# Conductor stress just after a polarity reversal

You wrote that at a 15 K drop the conductor side is the relaxed side of the insulation, and that reversing the voltage merely changes the sign of both solid curves. The first half is right for steady operation. The second isn't: the solid curves include the field of accumulated space charge, and that charge doesn't reverse when the source does. The stress you need isn't plotted, but you can construct it from panel (b) with a ruler.

Count the field positive outward, with the conductor initially positive. Write the steady field as

$$E_{\rm s}=E_{\rm c}+E_\rho ,$$

where $E_{\rm c}$ is the charge-free field at the applied voltage (dashed) and $E_\rho$ is the contribution of the space charge between the electrodes held at equal potential. A fast reversal changes the sign of $E_{\rm c}$ and leaves $E_\rho$ alone. Immediately afterwards,

$$E_{\rm rev}=-E_{\rm c}+E_\rho=E_{\rm s}-2E_{\rm c}.$$

So $-E_{\rm rev}=2E_{\rm c}-E_{\rm s}$, which is the **mirror image of the solid curve in the dashed line of the same colour**.

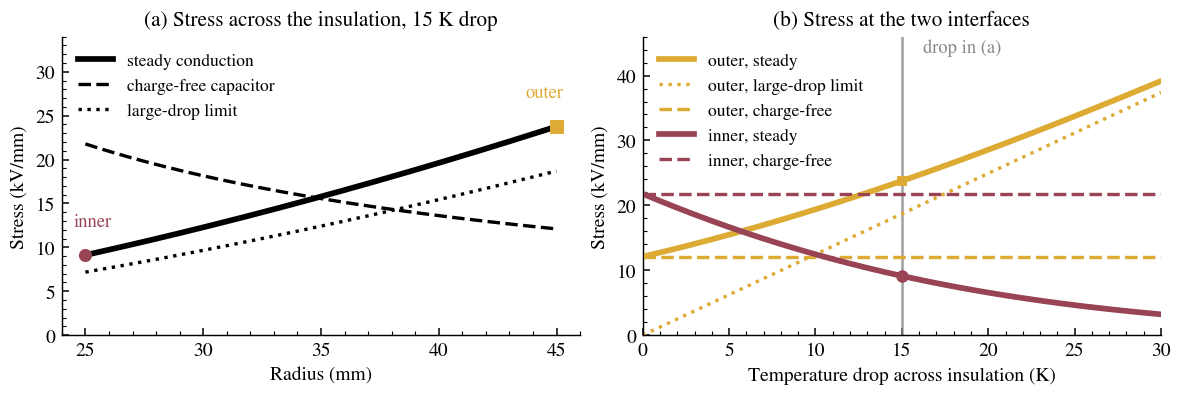

**At the conductor.** Go to the grey line in panel (b). Measure how far the dark red dot lies below the dark red dashed line, then go the same distance above that line. You should arrive at about 35 kV/mm, now directed inward. That is well above the yellow square, the highest steady stress at this temperature drop.

Now reflect the whole dark red curve. Its descent becomes a climb, from about 22 kV/mm with no temperature drop to about 40 kV/mm at the right-hand edge. Every kV/mm by which the temperature gradient relieves the conductor in steady operation is added to the stress there after a reversal. The ceiling in this model is twice the dashed value, since the steady inner stress approaches zero but doesn't change sign.

**At the outer surface.** Do the same with the yellow pair. At 15 K the solid curve stands at almost exactly twice the dashed one, so the reflected value is close to zero, too close for its sign to be read from the plot. Further right there is no doubt about the sign: the space charge wins, and the field at the outer surface still points outward although the conductor is now negative. At 30 K, about 15 kV/mm remains in the old direction.

**In between.** Your sign-change rule does hold at one radius. In panel (a), find where the solid and dashed black curves cross. There $E_\rho=0$, so the local field reverses without changing its magnitude. Inside that radius the reversal raises the magnitude of the stress; just outside it, the reversal lowers it. The largest stress after the reversal is at the conductor.

**Which event sets the peak?** Compare $2E_{\rm c}-E_{\rm s}$ at the conductor with the steady stress at the outer surface. The reversal gives the larger value as long as the two solid curves in panel (b) add up to less than twice the dark red dashed value. Try it at the right-hand edge: the sum is about 42 kV/mm, against nearly 44. The reversal still wins there, but only just. At 15 K the margin is much wider.

**When you can use this**

- *The steady state must have been reached first.* The curves are calculated for 320 kV across insulation between radii of 25 and 45 mm, with thermally activated conduction (1.0 eV) and parameters roughly representative of extruded polyethylene. For an assumed conductivity of $10^{-14}$ S/m at the conductor, the outer stress takes about 9 h to settle at a 15 K drop. After a shorter time under load, use the field actually reached in place of $E_{\rm s}$.

- *The reversal must be fast compared with charge relaxation.* With the same conductivity, the relaxation time $\varepsilon/\sigma$ is about 0.57 h at the conductor, so a reversal lasting seconds qualifies easily. A slow ramp lets some of the charge rearrange and needs a time-dependent calculation.

- *Field-dependent conduction matters less here than you might expect.* The plotted model has none. Including a factor $\exp(\beta E)$ in the conductivity, with $\beta=0.03$ mm/kV, raises the steady conductor stress at 15 K to 10.9 kV/mm. That is a change of nearly a fifth, but the reversal stress becomes $2\times21.8-10.9=32.7$ kV/mm, only about 5% lower. The dominant term is the capacitive one, which doesn't depend on the conductivity.

- *Injected charge is missing from the curves, but not from the rule.* Suppose trapped charge of the conductor's original sign had lowered the steady stress there by a further 2 kV/mm. If it stays put during the reversal, it adds 2 kV/mm to the magnitude afterwards. With a measured steady profile you can therefore skip the conduction model altogether: for uniform permittivity, subtract twice the charge-free field from what you measured.